\section*{High-permittivity pillar drift region: on-resistance limit}

\subsection*{Result}

A vertical drift region of length $L$ consists of alternating n-type semiconductor pillars (width $a$, donor density $N$, permittivity $\varepsilon_s$) and insulator pillars (width $b$, permittivity $\varepsilon_k$). Let
\begin{equation}
f=\frac{a}{a+b},\qquad
\varepsilon_{\mathrm{eff}}=\frac{\varepsilon_s a+\varepsilon_k b}{a+b}.
\label{eq:eff}
\end{equation}
In the limit of fine pillars, the lowest specific on-resistance of the drift region at breakdown voltage $BV$ is
\begin{equation}
R_{\mathrm{sp}}=\frac{27}{8}\,\frac{BV^2}{\mu\,\varepsilon_{\mathrm{eff}}E_c^3},
\label{eq:main}
\end{equation}
where $\mu$ is the electron mobility and $E_c$ the critical field. It is reached with
\begin{equation}
L=\frac{3\,BV}{2E_c},\qquad E_1=\frac{E_c}{3},\qquad
N=\frac{4\,\varepsilon_{\mathrm{eff}}E_c^2}{9\,q f\,BV},
\label{eq:design}
\end{equation}
where $E_1$ is the field at the drain end at breakdown. If the field instead falls to zero at the drain end, the factor $27/8$ is replaced by $4$.

\paragraph{Premises and conventions.}
The permittivities are absolute, $\varepsilon=\kappa\varepsilon_0$, and $q>0$ is the elementary charge. The coordinate $y$ runs from the blocking junction at $y=0$ to the drain contact at $y=L$. Both end planes are equipotentials that span all pillars, and the whole blocking voltage lies between them. The symbol $E=d\Phi/dy$ denotes the magnitude of the longitudinal field; the field vector points towards $-y$.

In the off state the semiconductor pillars are fully depleted, the donors are fully ionised, and the insulator and its interfaces carry no charge. Breakdown occurs when the largest $E$ reaches $E_c$. In the on state the full width $a$ conducts ohmically with electron density $N$, and the insulator carries no current. Both $\mu$ and $E_c$ are constants, independent of $N$ and $L$. The specific resistance is referred to the total area, insulator included, and covers the drift region alone.

\subsection*{Problem}

A silicon drift region with titanium dioxide pillars has to block $BV=600$ V at 300 K. The widths are $a=0.5$ $\mu$m and $b=0.5$ $\mu$m. The data are as follows.

\begin{itemize}
\item Silicon: $\kappa_s=11.7$ (compiled value, Ioffe Institute).
\item Titanium dioxide fill: an isotropic relative permittivity $\kappa_k=80$ is assumed.
\item Critical field: $E_c=20$ V/$\mu$m is assumed.
\item Electron mobility: $\mu=1000$ cm$^2$/(V\,s) is assumed.
\end{itemize}

\begin{enumerate}
\item[(a)] Find the length, the drain-end field and the doping that minimise $R_{\mathrm{sp}}$.
\item[(b)] Find this minimum, and compare it with the design whose field falls to zero at the drain end.
\item[(c)] Compare the minimum with that of a uniform silicon drift region having the same $\mu$ and $E_c$.
\item[(d)] Replace the fill by crystalline rutile with its $c$ axis along the pillar, for which $\kappa_\parallel=170$ (compiled value, Crystal data cards). Find the new minimum in the fine-pillar limit.
\item[(e)] For the design of part (a), find the lateral field in the silicon and bound the error in the potential made by the fine-pillar limit.
\end{enumerate}

\subsection*{Solution: derivation}

\paragraph{Averaged Poisson equation.}
In the depleted region the potential obeys $\nabla\cdot(\varepsilon\nabla\varphi)=-\rho$, with $\rho=qN$ in the semiconductor and $\rho=0$ in the insulator. Integrate this over one lateral period $a+b$. The lateral flux terms cancel by periodicity and by continuity of the normal displacement at the interfaces. For fine pillars the longitudinal field is the same in both materials, so that
\begin{equation}
(\varepsilon_s a+\varepsilon_k b)\frac{dE}{dy}=-qNa .
\end{equation}
Division by $a+b$ gives
\begin{equation}
\frac{dE}{dy}=-s,\qquad s=\frac{qNf}{\varepsilon_{\mathrm{eff}}} .
\label{eq:slope}
\end{equation}
The donor charge is thus diluted by the factor $f$, while the permittivity is the width-weighted mean.

\paragraph{Justification of the common longitudinal field.}
Put $x=0$ at the centre of a semiconductor pillar and try $\varphi=\Phi(y)+g(x)$ with $\Phi''=-s$. Poisson's equation then requires
\begin{equation}
g''=-\frac{\varepsilon_k b}{\varepsilon_s a}\,s\quad\text{(semiconductor)},\qquad
g''=s\quad\text{(insulator)} .
\end{equation}
By symmetry $g'=0$ at the centre of each pillar. At $x=a/2$ the two sides give $\varepsilon_s g'=-\varepsilon_k bs/2$ and $\varepsilon_k g'=-\varepsilon_k bs/2$, so the normal displacement is continuous. The trial potential therefore satisfies Poisson's equation and the interface conditions. Its largest lateral field in the semiconductor is
\begin{equation}
E_x=\frac{\varepsilon_k b s}{2\varepsilon_s},
\label{eq:ex}
\end{equation}
and integration of $|g'|$ from one pillar centre to the next gives the lateral potential difference
\begin{equation}
\Delta g=\frac{s b}{8}\left(\frac{\varepsilon_k a}{\varepsilon_s}+b\right).
\label{eq:dg}
\end{equation}

The trial potential misses the equipotential condition at the end planes by $g(x)$. The correction $\psi$ that restores it obeys $\nabla\cdot(\varepsilon\nabla\psi)=0$ and equals $-g$ on both planes. By the maximum principle $\psi$ stays between the extremes of $-g$. Hence the full potential $\Phi+g+\psi$ differs from $\Phi$ by at most $\Delta g$ at any point. When $a$ and $b$ tend to zero at fixed $f$, $N$ and $L$, both $E_x$ and $\Delta g$ tend to zero.

\paragraph{Blocking voltage and doping.}
At breakdown $E(0)=E_c$. By Eq.~\eqref{eq:slope} the field falls linearly to $E_1$ at $y=L$, with $0\le E_1<E_c$. Therefore
\begin{equation}
BV=\int_0^L E\,dy=\frac{(E_c+E_1)L}{2},\qquad
qNf=\frac{\varepsilon_{\mathrm{eff}}(E_c-E_1)}{L}.
\label{eq:bv}
\end{equation}

\paragraph{On-resistance.}
Per unit depth, one period has the area $a+b$ and the resistance $L/(q\mu Na)$. Their product is
\begin{equation}
R_{\mathrm{sp}}=\frac{L}{q\mu Nf}
=\frac{L^2}{\mu\,\varepsilon_{\mathrm{eff}}(E_c-E_1)} .
\label{eq:ron}
\end{equation}
Insert $L=2BV/(E_c+E_1)$ and write $r=E_1/E_c$:
\begin{equation}
R_{\mathrm{sp}}=\frac{4\,BV^2}{\mu\,\varepsilon_{\mathrm{eff}}E_c^3}\,
\frac{1}{P(r)},\qquad P(r)=(1+r)^2(1-r).
\label{eq:family}
\end{equation}
For $r=0$ the factor is $4$.

\paragraph{Optimum.}
The derivative is $P'(r)=(1+r)(1-3r)$. It is positive for $0\le r<1/3$ and negative for $1/3<r<1$, so $P$ is largest at $r=1/3$, where $P=32/27$. Then $4/P=27/8$, which proves Eq.~\eqref{eq:main}. Equation~\eqref{eq:bv} with $E_1=E_c/3$ gives Eq.~\eqref{eq:design}.

\subsection*{Solution: numbers}

\paragraph{(a) Design.}
Equation~\eqref{eq:design} gives
\begin{equation}
L=\frac{3\times 600\,\mathrm{V}}{2\times 20\,\mathrm{V/\mu m}}
=45.0\,\mathrm{\mu m},\qquad
E_1=6.67\,\mathrm{V/\mu m}.
\end{equation}
The field gradient is $s=(E_c-E_1)/L=0.296$ V/$\mu$m$^2$. With $f=0.500$, the effective relative permittivity is
\begin{equation}
\kappa_{\mathrm{eff}}=\frac{11.7\times 0.5\,\mathrm{\mu m}+80\times 0.5\,\mathrm{\mu m}}{0.5\,\mathrm{\mu m}+0.5\,\mathrm{\mu m}}=45.85.
\end{equation}
Since $\varepsilon_0/q=55.26$ V$^{-1}\mu$m$^{-1}$, the doping is
\begin{equation}
N=\frac{\kappa_{\mathrm{eff}}}{f}\,\frac{\varepsilon_0}{q}\,s
=1502\,\mathrm{\mu m^{-3}},
\end{equation}
where $1\,\mathrm{\mu m^{-3}}=10^{12}\,\mathrm{cm^{-3}}$.

\paragraph{(b) On-resistance.}
The conductivity averaged over the total area is $q\mu Nf=0.120$ $\Omega^{-1}$cm$^{-1}$. Hence
\begin{equation}
R_{\mathrm{sp}}=\frac{0.00450\,\mathrm{cm}}{0.120\,\mathrm{\Omega^{-1}cm^{-1}}}
=37.4\,\mathrm{m\Omega\,cm^2}.
\end{equation}
With $E_1=0$ the length is $2BV/E_c=60.0$ $\mu$m and the doping is 1689 $\mu$m$^{-3}$. The resistance becomes 44.3 m$\Omega\,$cm$^2$, larger by the factor $32/27$. The optimum design has the lower doping, but its shorter length outweighs this.

The resistance falls from its value at $E_1=0$ to a minimum at $E_1=E_c/3$ and rises again beyond it. The curve shows Eq.~\eqref{eq:family} against the drain-end field, with $L$ and $N$ adjusted at each point to keep $BV=600$ V. Held fixed are $E_c=20$ V/$\mu$m, $\mu=1000$ cm$^2$/(V\,s) and $\kappa_{\mathrm{eff}}=45.85$.

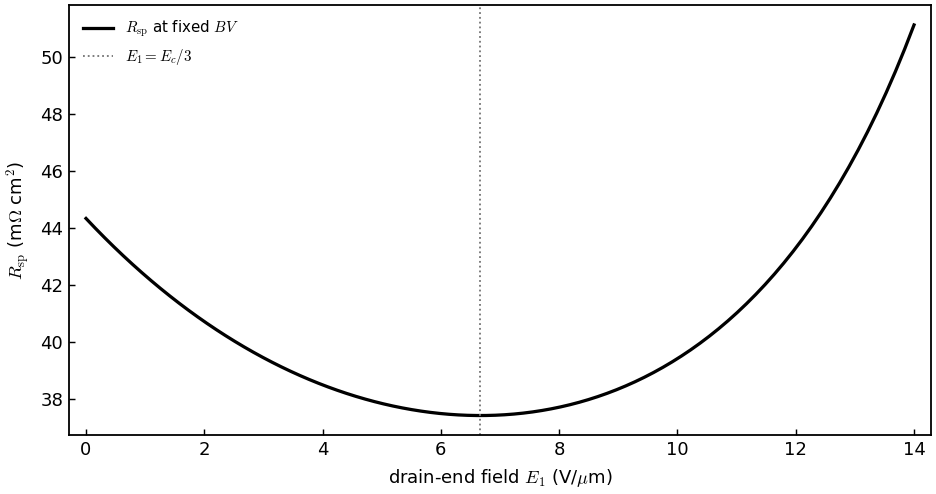

\paragraph{(c) Uniform silicon.}
Setting $b=0$ gives $\varepsilon_{\mathrm{eff}}=\varepsilon_s$ and a minimum of 147 m$\Omega\,$cm$^2$. The pillars lower the resistance by the factor
\begin{equation}
\frac{\varepsilon_{\mathrm{eff}}}{\varepsilon_s}=3.92,
\end{equation}
although half of the area does not conduct. The reason is that $Nf$, the donor density averaged over the total area, is proportional to $\varepsilon_{\mathrm{eff}}$ at fixed $BV$ and $E_c$. At fixed $a$,
\begin{equation}
\frac{\partial\varepsilon_{\mathrm{eff}}}{\partial b}
=\frac{a(\varepsilon_k-\varepsilon_s)}{(a+b)^2},
\end{equation}
so within these premises a wider insulator lowers $R_{\mathrm{sp}}$ if $\varepsilon_k>\varepsilon_s$ and raises it if $\varepsilon_k<\varepsilon_s$.

\paragraph{(d) Rutile with the $c$ axis along the pillar.}
The lateral flux cancels in the average over a period, so the longitudinal permittivity enters Eq.~\eqref{eq:eff}. With $\kappa_\parallel=170$ in place of $\kappa_k$, the effective value is $\kappa_{\mathrm{eff}}=90.85$. The length and $E_1$ are unchanged, because Eq.~\eqref{eq:design} gives them without reference to the permittivity. The doping rises to 2975 $\mu$m$^{-3}$, and the model's minimum is
\begin{equation}
R_{\mathrm{sp}}=18.9\,\mathrm{m\Omega\,cm^2}.
\end{equation}

\paragraph{(e) Fineness of the pillars.}
For the design of part (a), Eq.~\eqref{eq:ex} gives
\begin{equation}
E_x=\frac{80\times 0.5\,\mathrm{\mu m}\times 0.296\,\mathrm{V/\mu m^2}}{2\times 11.7}
=0.506\,\mathrm{V/\mu m},
\end{equation}
which is 2.53 per cent of $E_c$. This is the lateral field of the separable potential $\Phi+g$. Equation~\eqref{eq:dg} gives $\Delta g=0.0726$ V. The potential with equipotential end planes therefore differs from the averaged potential $\Phi$ by at most this amount, which is less than one thousandth of $BV$.